# The inertial defect of a planar molecule and the torsion of styrene

Each vibrational state of a molecule has three rotational constants, and each constant defines a moment of inertia. With the principal axes labelled $a,b,c$ in order of increasing moment, the **inertial defect** is

$$\Delta=I_c-I_a-I_b .$$

**Conventions.** Greek indices run over $a,b,c$, the unit vectors along the axes are $\mathbf e_\alpha$, and $c_0$ is the speed of light. Normal mode $k$ has the angular frequency $\Omega_k$, the wavenumber $\omega_k=\Omega_k/(2\pi c_0)$ and the quantum number $v_k$. A rotational constant, written as a wavenumber, is $\Lambda/I_\alpha$. Here $\Lambda=h/(8\pi^2c_0)$ equals 16.858 u Å² cm⁻¹, with u the atomic mass unit.

**Premises.**

1. The molecule consists of $N$ point masses $m_i$, which include the electron masses, moving in one Born–Oppenheimer potential $V$. The equilibrium positions $\mathbf r_i$, measured from the centre of mass, lie in the $ab$ plane. The equilibrium moments $I_\alpha$ are distinct.
2. The vibrations are small and their frequencies are distinct. Anharmonicity and the coupling to rotation are perturbations, with matrix elements small against the level spacings they bridge. Moments are carried to first order in the mean square amplitudes, that is, to first order in $\hbar$.
3. The effective moments $I_\alpha^v$ of a vibrational state are defined by the part $\sum_\alpha J_\alpha^2/(2I_\alpha^v)$ of its rotational Hamiltonian, where $\mathbf J$ is the angular momentum. Centrifugal terms, of fourth degree in $\mathbf J$, are kept apart. The defect formed from the $I_\alpha^v$ is called $\Delta_{\rm vib}$.

## Problem 1. The defect of a rigid body

Express the defect of a rigid set of masses through their distances from the $ab$ plane. What follows for a planar structure?

**Solution.** For positions $\mathbf x_i=(a_i,b_i,c_i)$ the inertia tensor is

$$I_{\alpha\beta}=\sum_i m_i(\mathbf e_\alpha\times\mathbf x_i)\cdot(\mathbf e_\beta\times\mathbf x_i).\tag{1}$$

Thus $I_{aa}=\sum_i m_i(b_i^2+c_i^2)$, and the other diagonal elements follow by cyclic exchange. In the difference the in-plane coordinates cancel:

$$I_{cc}-I_{aa}-I_{bb}=-2\sum_i m_ic_i^2.\tag{2}$$

A rigid body therefore has $\Delta\le0$, and a planar one has $\Delta=0$. The right side is quadratic in the $c_i$, so no displacement from a planar structure changes this combination in first order.

## Problem 2. A sum rule for the normal modes

Write the displaced positions in terms of mass-weighted normal coordinates $Q_k$:

$$\mathbf x_i=\mathbf r_i+m_i^{-1/2}\sum_k\mathbf u_{ik}Q_k,\qquad\sum_i\mathbf u_{ik}\cdot\mathbf u_{il}=\delta_{kl}.$$

The Eckart conditions remove translation and rotation from each mode:

$$\sum_i\sqrt{m_i}\,\mathbf u_{ik}=0,\qquad\sum_i\sqrt{m_i}\,\mathbf r_i\times\mathbf u_{ik}=0.\tag{3}$$

Define the Coriolis constants $\zeta^\alpha_{kl}=\mathbf e_\alpha\cdot\sum_i\mathbf u_{ik}\times\mathbf u_{il}$, which change sign when $k$ and $l$ are exchanged, and the quantities

$$S_k^\alpha=\sum_l(\zeta^\alpha_{kl})^2,\qquad G_k^\alpha=\sum_i|\mathbf e_\alpha\times\mathbf u_{ik}|^2,\qquad D_k^{\alpha\beta}=\left.\frac{\partial I_{\alpha\beta}}{\partial Q_k}\right|_{Q=0}.$$

Find a relation between the three, and evaluate $G_k^a+G_k^b-G_k^c$.

**Solution.** Differentiating (1) gives two terms. Their difference is zero or a component of the second sum in (3), so they are equal, and

$$D_k^{\alpha\beta}=2\sum_i\sqrt{m_i}\,(\mathbf e_\alpha\times\mathbf u_{ik})\cdot(\mathbf e_\beta\times\mathbf r_i).$$

Now regard the $N$ vectors $\mathbf e_\alpha\times\mathbf u_{ik}$ as one vector with $3N$ components. Its squared length is $G_k^\alpha$. The modes, the three translations and the three rotations $\sqrt{m_i/I_\beta}\;\mathbf e_\beta\times\mathbf r_i$ form an orthonormal basis of this space.

The projection on mode $l$ is $\zeta^\alpha_{kl}$. The projection on a translation vanishes by (3). The projection on rotation $\beta$ is $D_k^{\alpha\beta}/(2\sqrt{I_\beta})$. The squared projections add up to the squared length:

$$G_k^\alpha-S_k^\alpha=\sum_\beta\frac{(D_k^{\alpha\beta})^2}{4I_\beta}.\tag{4}$$

Reflection in the molecular plane leaves $V$ unchanged, so each mode moves the atoms either within the plane or perpendicular to it. Normalisation gives $G^c=1$ and $G^a+G^b=1$ for an in-plane mode. For an out-of-plane mode it gives $G^a=G^b=1$ and $G^c=0$. Hence

$$G_k^a+G_k^b-G_k^c=\begin{cases}0&\text{in plane,}\\2&\text{out of plane.}\end{cases}\tag{5}$$

## Problem 3. Averaging the inverse inertia tensor

For a nonlinear molecule in the frame (3), the Eckart–Watson Hamiltonian is

$$H=\tfrac12\sum_{\alpha\beta}\mu_{\alpha\beta}(J_\alpha-p_\alpha)(J_\beta-p_\beta)+\tfrac12\sum_kP_k^2+V+U.\tag{6}$$

Here $P_k$ is conjugate to $Q_k$, $p_\alpha=\sum_{kl}\zeta^\alpha_{kl}Q_kP_l$ is the vibrational angular momentum, and $U$ does not contain $\mathbf J$. The matrix $\mu$ is the inverse of

$$I'_{\alpha\beta}=I_{\alpha\beta}-\sum_{kln}\zeta^\alpha_{kn}\zeta^\beta_{ln}Q_kQ_l .$$

Find the change of the effective moments caused by averaging $\mu$ over the vibrations.

**Solution.** In a harmonic state $\langle Q_kQ_l\rangle=0$ for $k\ne l$, and the mean square amplitude is

$$\sigma_k=\langle Q_k^2\rangle=\frac{\hbar}{\Omega_k}\left(v_k+\tfrac12\right)=\frac{2\Lambda}{\omega_k}\left(v_k+\tfrac12\right).\tag{7}$$

The mean force on each mode vanishes, so $\Omega_k^2\langle Q_k\rangle$ is balanced by cubic force constants times mean squares. The shift $\langle Q_k\rangle$ is therefore of first order in $\hbar$ as well and has to be kept.

Write $I'=I_e+X$, where $I_e$ is the diagonal equilibrium tensor. By (1), the diagonal elements of the change have the average

$$\langle X_{\alpha\alpha}\rangle=\sum_kD_k^{\alpha\alpha}\langle Q_k\rangle+\sum_k(G_k^\alpha-S_k^\alpha)\sigma_k .$$

The series for the inverse matrix gives

$$\mu_{\alpha\alpha}=\frac1{I_\alpha}-\frac{X_{\alpha\alpha}}{I_\alpha^2}+\frac1{I_\alpha^2}\sum_\beta\frac{X_{\alpha\beta}^2}{I_\beta}+\dots$$

To first order in $\hbar$, $\langle X_{\alpha\beta}^2\rangle=\sum_k(D_k^{\alpha\beta})^2\sigma_k$. The sum rule (4) turns the average of the last sum into $4\sum_k(G_k^\alpha-S_k^\alpha)\sigma_k$. A small change of $1/I_\alpha$ corresponds to $\delta I_\alpha=-I_\alpha^2\,\delta(1/I_\alpha)$, so

$$\delta I_\alpha^{(1)}=\sum_kD_k^{\alpha\alpha}\langle Q_k\rangle-3\sum_k(G_k^\alpha-S_k^\alpha)\sigma_k.\tag{8}$$

Products $J_\alpha J_\beta$ with $\alpha\ne\beta$ have coefficients of first order in $\hbar$. Since the equilibrium moments are distinct, they shift the principal values in second order, beyond the order fixed by premise 2.

## Problem 4. The Coriolis contribution

The Hamiltonian (6) also contains a term linear in $\mathbf J$. Find its contribution to the effective moments.

**Solution.** With $\mu$ at its equilibrium value the term is $-\sum_\alpha J_\alpha p_\alpha/I_\alpha$. It has no diagonal elements in the harmonic states. In second-order perturbation theory it gives $p_\alpha^2$, of order $\hbar^2$, divided by a level spacing, of order $\hbar$. The result is of first order in $\hbar$, and the dependence of $\mu$ on the $Q_k$ enters at higher order.

Each pair of modes changes its own two quantum numbers, so the pairs contribute additively. The coefficient of $J_\alpha^2$ can be found by treating $J_\alpha$ as a number. With $g=\zeta^\alpha_{kl}J_\alpha/I_\alpha$, one pair has

$$H_{kl}=\tfrac12\left(P_k^2+P_l^2+\Omega_k^2Q_k^2+\Omega_l^2Q_l^2\right)-g(Q_kP_l-Q_lP_k).$$

This Hamiltonian is quadratic, so its levels are those of two oscillators at the classical frequencies. Eliminating the momenta from Hamilton's equations gives

$$\ddot Q_k=-(\Omega_k^2-g^2)Q_k+2g\dot Q_l,\qquad\ddot Q_l=-(\Omega_l^2-g^2)Q_l-2g\dot Q_k .$$

A solution proportional to $e^{iW\tau}$, with $\tau$ the time, requires

$$(W^2-\Omega_k^2+g^2)(W^2-\Omega_l^2+g^2)=4g^2W^2 .$$

To order $g^2$ the root that starts from $\Omega_k$ is

$$W_k=\Omega_k+\frac{g^2}{2\Omega_k}\,\frac{3\Omega_k^2+\Omega_l^2}{\Omega_k^2-\Omega_l^2}.$$

The energy of mode $k$ shifts by $\hbar(v_k+\frac12)(W_k-\Omega_k)$, which is proportional to $J_\alpha^2$. Equate this to $-J_\alpha^2\,\delta I_\alpha/(2I_\alpha^2)$, use (7), and sum over the modes and their partners:

$$\delta I_\alpha^{(2)}=-\sum_k\sigma_k\sum_{l\ne k}(\zeta^\alpha_{kl})^2\,\frac{3\omega_k^2+\omega_l^2}{\omega_k^2-\omega_l^2}.\tag{9}$$

## Problem 5. The Oka–Morino formula

Combine (8) and (9) into the inertial defect. Show that the cubic force constants drop out, and simplify the result for the ground state.

**Solution.** Split the fraction in (9):

$$\frac{3\omega_k^2+\omega_l^2}{\omega_k^2-\omega_l^2}=3+\frac{4\omega_l^2}{\omega_k^2-\omega_l^2}.$$

The constant 3 produces $-3\sigma_kS_k^\alpha$, which cancels the term $+3\sigma_kS_k^\alpha$ in (8). What remains is

$$I_\alpha^v=I_\alpha+\sum_kD_k^{\alpha\alpha}\langle Q_k\rangle-\sum_k\sigma_k\left[3G_k^\alpha+4\sum_{l\ne k}\frac{(\zeta^\alpha_{kl})^2\omega_l^2}{\omega_k^2-\omega_l^2}\right].$$

Now form $I_c^v-I_a^v-I_b^v$. By Problem 1 the equilibrium moments cancel, and so do the first derivatives: $D_k^{cc}-D_k^{aa}-D_k^{bb}=0$. The shifts $\langle Q_k\rangle$ disappear, and the cubic force constants disappear with them. By (5), the $G$ terms leave $6\sigma_t$ for each out-of-plane mode $t$. Introduce the symmetric weights

$$w_{kl}=(\zeta^a_{kl})^2+(\zeta^b_{kl})^2-(\zeta^c_{kl})^2 .$$

With (7) and $8\Lambda=h/(\pi^2c_0)$, the result is the **Oka–Morino formula**

$$\boxed{\Delta_{\rm vib}=\frac{h}{\pi^2c_0}\left\{\sum_k\left(v_k+\tfrac12\right)\sum_{l\ne k}\frac{\omega_l^2\,w_{kl}}{\omega_k(\omega_k^2-\omega_l^2)}+\sum_t\frac{3\left(v_t+\frac12\right)}{2\omega_t}\right\}}\tag{10}$$

The indices $k$ and $l$ run over all modes, in plane and out of plane, and $t$ runs over the out-of-plane modes. Under premises 1 to 3, the masses, the geometry and the harmonic force field determine the defect.

In the ground state each $v_k+\frac12$ equals $\frac12$, and the two terms of a pair can be added:

$$\frac{\omega_l^3-\omega_k^3}{\omega_k\omega_l(\omega_k^2-\omega_l^2)}=-\left(\frac1{\omega_k}+\frac1{\omega_l}-\frac1{\omega_k+\omega_l}\right).$$

The ground-state defect thus contains no difference of wavenumbers in a denominator:

$$\Delta_0=4\Lambda\left[\sum_t\frac{3}{2\omega_t}-\sum_{k<l}w_{kl}\left(\frac1{\omega_k}+\frac1{\omega_l}-\frac1{\omega_k+\omega_l}\right)\right].\tag{11}$$

## Problem 6. A low out-of-plane mode

Let $\Delta_t$ be the part of (10) proportional to $v_t+\frac12$ for one out-of-plane mode. Suppose that all in-plane modes coupled to it lie at or above a wavenumber $\omega_{\min}>\omega_t$. Find the limit of $\Delta_t$ for small $\omega_t/\omega_{\min}$, and bound the remainder.

**Solution.** Write $\mathbf u_{it}=z_i\mathbf e_c$. The Eckart conditions (3) become

$$\sum_i\sqrt{m_i}\,z_i=0,\qquad\sum_i\sqrt{m_i}\,z_i\mathbf r_i=0.\tag{12}$$

Since $\mathbf r_i\cdot\mathbf e_c=0$, each $D_t^{\alpha\beta}$ is zero or a multiple of a component of the second sum, so all of them vanish. The sum rule (4) then gives $S_t^\alpha=G_t^\alpha$, that is, $S_t^a=S_t^b=1$ and $S_t^c=0$.

Two out-of-plane modes have parallel displacements and no Coriolis constant between them. The partners of $t$ are therefore in-plane modes $s$, and their weights obey

$$w_{ts}\ge0,\qquad\sum_sw_{ts}=2 .$$

In (10) insert $\omega_s^2/(\omega_t^2-\omega_s^2)=-1-\omega_t^2/(\omega_s^2-\omega_t^2)$. The first piece sums to $-2$ and combines with the $+\frac32$ of the last term to give $-\frac12$. Hence

$$\Delta_t=-\frac{4\Lambda}{\omega_t}\left(v_t+\tfrac12\right)(1+\varepsilon),\qquad\varepsilon=2\sum_s\frac{w_{ts}\,\omega_t^2}{\omega_s^2-\omega_t^2}.\tag{13}$$

No term of $\varepsilon$ is negative, and replacing each $\omega_s$ by $\omega_{\min}$ cannot lower the sum:

$$0<\varepsilon\le\frac{4\omega_t^2}{\omega_{\min}^2-\omega_t^2}.\tag{14}$$

As $\omega_t/\omega_{\min}$ tends to zero, $\varepsilon$ vanishes and

$$\boxed{\Delta_t\to-\frac{4\Lambda}{\omega_t}\left(v_t+\tfrac12\right)}\tag{15}$$

For $v_t=0$ this is $-2\Lambda/\omega_t$, or −33.7 u Å² divided by the wavenumber in cm⁻¹. Masses and geometry enter the limit through $\omega_t$ alone.

By (7) the limit equals $-2\sigma_t$. The mode moves atom $i$ to the height $c_i=z_iQ_t/\sqrt{m_i}$, so that $\sum_im_ic_i^2=Q_t^2$. Equation (15) is thus the rigid-body defect (2) averaged over the vibration. It follows that a negative contribution to the defect does not require a nonplanar equilibrium structure.

## Problem 7. The torsion of a styrene model

Treat styrene, C₆H₅–CH=CH₂, by the following model; the numbers in Problems 7 and 8 are the model's. The equilibrium structure is assumed planar, with a regular hexagon for the ring and all bond angles equal to $2\pi/3$. The assumed bond lengths are $r_R$ = 1.40 Å in the ring, 1.50 Å for the link between ring and vinyl group, 1.35 Å for the vinyl C=C bond and $r_H$ = 1.10 Å for each C–H bond. The masses are given as $m_C$ = 12 u and $m_H$ = 1 u.

In the torsion the two rigid groups turn against each other by an angle $\phi$ about the link. This motion is assumed to be a normal mode, with the potential $\frac12\kappa\phi^2$ and an assumed stiffness $\kappa$ = 70 meV/rad². Find the equilibrium moments and the torsional wavenumber.

**Solution.** Place the 16 atoms in the plane, with $x$ along the link and $y$ the signed distance from that line. Diagonalising (1) about the centre of mass gives:

| Axis | Moment (u Å²) | Rotational constant $c_0\Lambda/I_\alpha$ (GHz) |
|---|---|---|
| $a$ | 100.1 | 5.05 |
| $b$ | 318.3 | 1.59 |
| $c$ | 418.5 | 1.21 |

The direction cosines of the link with the principal axes obey $\lambda_a^2$ = 0.955 and $\lambda_b^2=1-\lambda_a^2$.

Turning the ring through a small angle lifts each of its atoms by $y_i\phi$. The mass-weighted displacement has the squared length $I_r\phi^2$, where

$$I_r=\sum_{\rm ring}m_iy_i^2=3m_Cr_R^2+3m_H(r_R+r_H)^2$$

equals 89.3 u Å². The ring is symmetric about the link, so its sums of $m_iy_i$ and $m_ix_iy_i$ vanish. The displacement therefore has no projection on the translations, and its projection on the rotation $\beta=a,b$ is $I_r\lambda_\beta\phi/\sqrt{I_\beta}$. Subtracting these rotations enforces (3) and leaves $Q_t^2=I_{\rm red}\phi^2$, with the reduced moment

$$I_{\rm red}=I_r-I_r^2\left(\frac{\lambda_a^2}{I_a}+\frac{\lambda_b^2}{I_b}\right).$$

Its value is 12.1 u Å². The potential becomes $\frac12(\kappa/I_{\rm red})Q_t^2$, so $\Omega_t=\sqrt{\kappa/I_{\rm red}}$, and $\omega_t$ = 39.7 cm⁻¹.

## Problem 8. The inertial defect of the styrene model

Let $z_i\mathbf e_c$ be the torsional mode of Problem 7. Assume that the in-plane patterns $z_i\mathbf e_b$ and $z_i\mathbf e_a$ are normal modes too, numbered 1 and 2, with assumed wavenumbers $\omega_1$ = 200 cm⁻¹ and $\omega_2$ = 400 cm⁻¹. Find the torsional contribution to the defect and the ground-state contribution of all three modes. Which combination of defects isolates the torsion?

**Solution.** The three patterns are orthonormal, and (12) shows that each satisfies the Eckart conditions. The cross product of an axis vector with one pattern is zero or, up to sign, another of the three. They therefore have no Coriolis coupling to the remaining modes. Among themselves they have $(\zeta^a_{t1})^2=(\zeta^b_{t2})^2=(\zeta^c_{12})^2=1$, so $w_{t1}=w_{t2}=1$ and $w_{12}=-1$.

Equation (13) gives $\varepsilon$ = 0.102. With $\omega_{\min}=\omega_1$, the bound (14) is 0.164; it holds for any other distribution of the weights over in-plane modes at or above $\omega_1$. The root-mean-square angle is $\sqrt{\sigma_t/I_{\rm red}}$, and the lowest torsional states have these values:

| $v_t$ | Angle (rad) | Limit (15) (u Å²) | $\Delta_t$ from (13) (u Å²) |
|---|---|---|---|
| 0 | 0.187 | −0.850 | −0.936 |
| 1 | 0.325 | −2.55 | −2.81 |
| 2 | 0.419 | −4.25 | −4.68 |

For the ground state, (11) restricted to the three modes reduces to

$$\Delta_0^{(t,1,2)}=4\Lambda\left[-\frac1{2\omega_t}+\frac1{\omega_t+\omega_1}+\frac1{\omega_t+\omega_2}-\frac1{\omega_1+\omega_2}\right],$$

which equals −0.528 u Å². The zero-point motion of the two in-plane modes adds 0.409 u Å² and so cancels part of the torsional term. The other 39 modes add their own zero-point terms, which depend on force constants that the model leaves open.

The step from the torsional term (13) to the three-mode sum $\Delta_0^{(t,1,2)}$ is plotted for the ground state as a function of $\omega_t$, with $\omega_1$ = 200 cm⁻¹ and $\omega_2$ = 400 cm⁻¹ held fixed. The term $\Delta_t$ lies between the limit (15) and the bound that follows from (14); it is close to the limit at the model's 39.7 cm⁻¹ but turns downward as $\omega_t$ approaches $\omega_1$. The three-mode sum has no difference of wavenumbers in a denominator and rises steadily toward zero over the range shown.

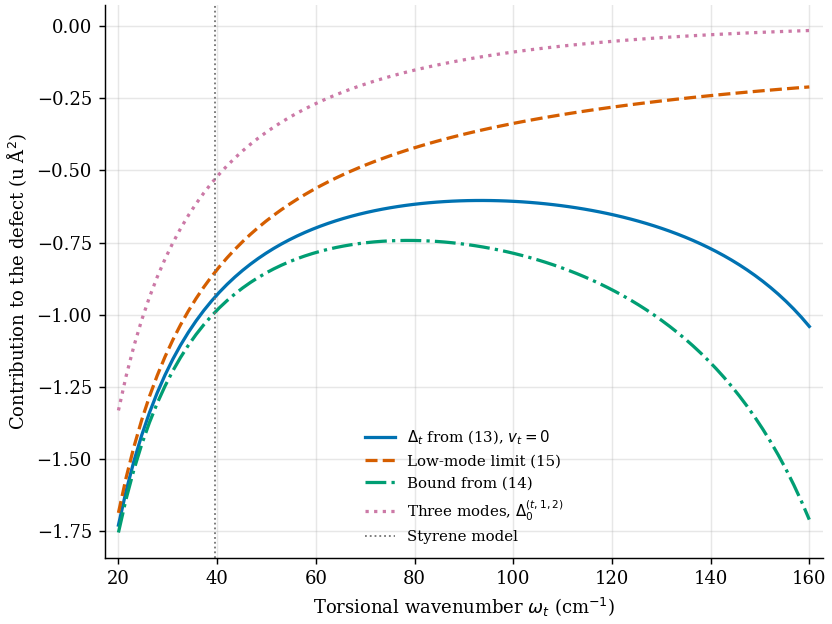

Equation (10) is linear in each quantum number. All those terms therefore cancel in the difference between neighbouring torsional states, taken with the other quantum numbers fixed:

$$\delta=\Delta_{\rm vib}(v_t+1)-\Delta_{\rm vib}(v_t)=-\frac{4\Lambda}{\omega_t}(1+\varepsilon).$$

The model gives $\delta$ = −1.87 u Å² per torsional quantum, against −1.70 u Å² in the low-mode limit. Inverting the limit returns $4\Lambda/|\delta|=\omega_t/(1+\varepsilon)$, which is a lower bound on $\omega_t$ because $\varepsilon>0$. The rotational constants of two neighbouring torsional states thus place the torsion of the model above 36.0 cm⁻¹, consistent with its wavenumber of 39.7 cm⁻¹.